Question: How many histories does forced interaction save in a thermal-neutron soft-error simulation?

I am using Monte Carlo to estimate the upset rate of a memory array under a thin boron-bearing dielectric, and almost all my neutrons cross the film without doing anything. The film and the array are a model, and all of the following properties are assumed.

• The film has thickness d = 600 nm and holds n = 10²¹ boron-10 nuclei per cm³, each with capture cross section σ = 4 × 10⁻²¹ cm². Capture is the only interaction.

• A capture releases two ions back to back along an isotropically distributed axis. They travel in straight lines.

• An ion can cause an upset if it reaches the bottom face of the film after a path shorter than R₁ = 3000 nm for the first ion, or R₂ = 1000 nm for the second.

• Sensitive cells cover a fraction f = 0.1 of the bottom face. A qualifying ion that lands on one causes one upset, and nothing else causes any.

• Following the ions of one capture takes r = 100 times as much computer time as generating a neutron and sampling its flight.

A uniform, monoenergetic beam of thermal neutrons with flux Φ = 10⁶ cm⁻² s⁻¹ strikes the top face at normal incidence. The array has area A = 0.1 cm² and periodic side boundaries.

Suppose I force every neutron to be captured and multiply its score by the capture probability. Is the estimate still unbiased? What is the upset rate, how many histories does each method need for a relative standard error ε = 0.01, and how much computer time do I save?

Answer

The estimate stays unbiased. If p is the probability of interaction and q the probability of an upset once an interaction has occurred, forcing divides the number of histories needed at fixed relative error by

G = (1 − pq)/[p(1 − q)].

For your model G = 4530. Below, histories are independent, 0 < p < 1 and 0 < q < 1, and the relative error is the standard deviation of the estimate divided by its mean. "Analog" means the unforced simulation, in which each event occurs with its physical probability.

1. The capture probability p

Measure the depth x from the top face. The macroscopic cross section is

Σ = nσ = 4 cm⁻¹.

A neutron survives to depth x with probability exp(−Σx), so it is captured between x and x + dx with probability Σ exp(−Σx) dx. At normal incidence every track has the same length d, and

Σd = (4 cm⁻¹)(6.00 × 10⁻⁵ cm) = 2.40 × 10⁻⁴.

Integrating from 0 to d gives

p = 1 − exp(−Σd) = 2.3997 × 10⁻⁴.

Given that a capture occurs, its depth has the normalized density

g(x) = Σ exp(−Σx)/p, for 0 ≤ x ≤ d.

Integration by parts gives the mean capture depth,

⟨x⟩ = 1/Σ − d/[exp(Σd) − 1] = 299.99 nm.

2. The upset probability q

A capture at depth x lies a height z = d − x above the bottom face. Let μ be the cosine of the angle between an ion's direction and the downward normal. Isotropy makes μ uniform on [−1, 1], with density 1/2.

A downward ion reaches the bottom after a path z/μ, so the first ion qualifies if μ > z/R₁. Since d is smaller than both R₁ and R₂, this has probability (1 − z/R₁)/2 at every depth, and the second ion qualifies with probability (1 − z/R₂)/2. The ions move in opposite directions, so the two events exclude each other and their probabilities add.

The uniform beam and periodic boundaries make the landing point uniform whatever the depth and direction. It is therefore sensitive with probability f, and a capture at depth x causes an upset with probability

u(x) = f [1 − (d − x)/ℓ], where ℓ = 2R₁R₂/(R₁ + R₂) = 1500 nm.

Because u is linear in x, its average over g is

q = ∫ g(x)u(x) dx = f [1 − (d − ⟨x⟩)/ℓ] = 0.1 × [1 − (300 nm)/(1500 nm)] = 0.0800.

The upset probability per incident neutron is pq = 1.92 × 10⁻⁵, and the upset rate of the model is

ΦApq = (10⁶ cm⁻² s⁻¹)(0.1 cm²)(1.92 × 10⁻⁵) = 1.92 s⁻¹.

3. The analog estimate

An analog history scores X = 1 with probability pq and X = 0 otherwise. Since X² = X, the mean and variance are

E[X] = pq,

Var X = pq − (pq)² = pq(1 − pq).

The average of N independent scores has variance (Var X)/N. Its squared relative error is thus ε² = (1 − pq)/(Npq), and the number of histories needed is

N = (1 − pq)/(pq ε²) = 5.21 × 10⁸.

4. The forced estimate

Now make every neutron interact, drawing its depth from g. The cumulative distribution of g is [1 − exp(−Σx)]/p. Setting this equal to a random number ξ, uniform between 0 and 1, gives the sampling rule

x = −ln(1 − ξp)/Σ.

Follow the ions as before, but give the history the weight p. The remaining weight 1 − p belongs to neutrons that cross the film, and these score zero in your model.

The forced score is X′ = p with probability q and X′ = 0 otherwise. Hence

E[X′] = pq,

Var X′ = p²q − (pq)² = p²q(1 − q).

The mean equals the analog mean, so the estimate is unbiased. Equal track lengths make the weight the same for every history, and it cancels from the relative error: for N′ histories, ε² = (1 − q)/(N′q). You need

N′ = (1 − q)/(q ε²) = 1.15 × 10⁵.

With either N analog or N′ forced histories, the standard error of the rate is 0.0192 s⁻¹.

5. The gain

Dividing the two counts removes ε:

G = N/N′ = [(1 − pq)/(pq)] × [q/(1 − q)] = (1 − pq)/[p(1 − q)] = 4530.

To see where this comes from, split the analog variance into two parts:

Var X = pq(1 − q) + p(1 − p)q².

The first part is the randomness of what follows a capture, and the second is the randomness of whether a capture occurs. Forcing multiplies the first by p and removes the second. Dividing each part by Var X′ gives

G = 1/p + q(1 − p)/[p(1 − q)].

The gain therefore exceeds 1/p. Here the two terms are 4170 and 362, so most of the gain comes from spending no histories on neutrons that cross the film. An analog run with just N′ histories would have a relative error of ε√G = 0.673.

6. Computer time

Let t be the time to generate a neutron and sample its flight, taken to be the same in both methods. An analog history follows ions with probability p and costs t(1 + pr) on average. A forced history follows them every time and costs t(1 + r). At equal relative error, the ratio of analog to forced running time is

S = G (1 + pr)/(1 + r) = 45.9.

This is smaller than G because a forced history costs more. It still exceeds 1 for every r ≥ 0, since (1 + pr)/(1 + r) > p and pG = (1 − pq)/(1 − q) > 1.

The gain in histories G is compared with the gain in time S in the figure, as the capture probability p varies with q = 0.0800 and r = 100 held fixed. For p well below 1/r, where your film lies, both vary as 1/p, and S is smaller than G by a factor of about 1 + r = 101. Above p = 1/r, following ions dominates the cost of the analog run too, so forcing saves little time: at p = 1/r, G is still 109 but S is only 2.15.

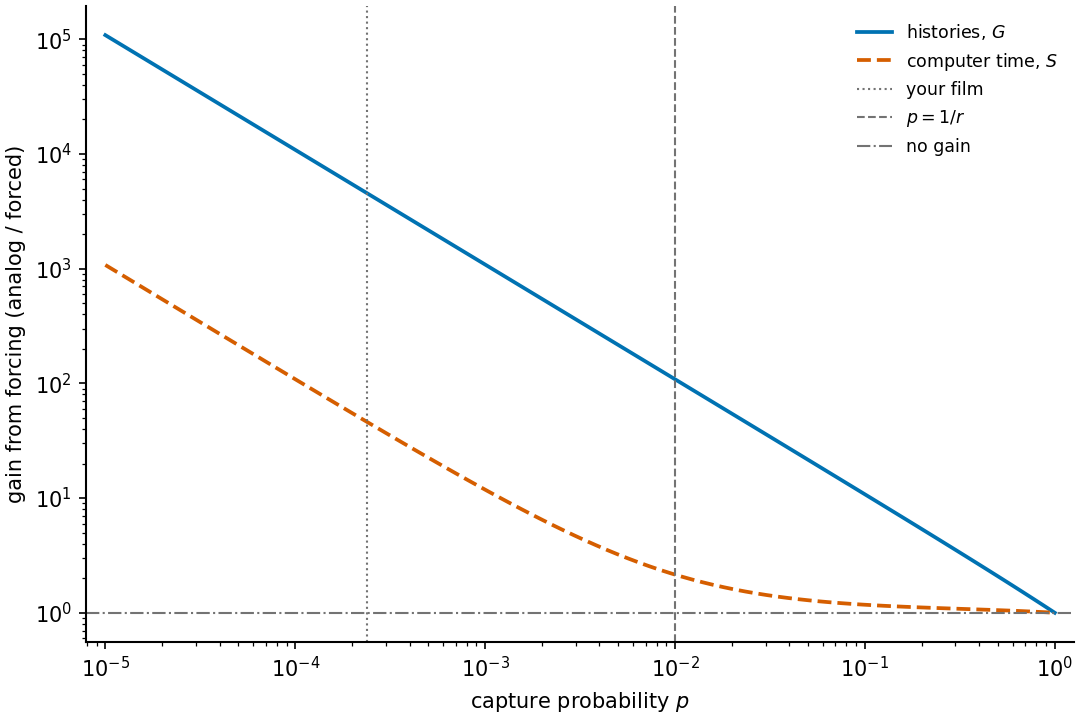

For your model, forcing gives the rate of 1.92 s⁻¹ to the requested precision with 1.15 × 10⁵ histories instead of 5.21 × 10⁸, and shortens the run by a factor of 45.9.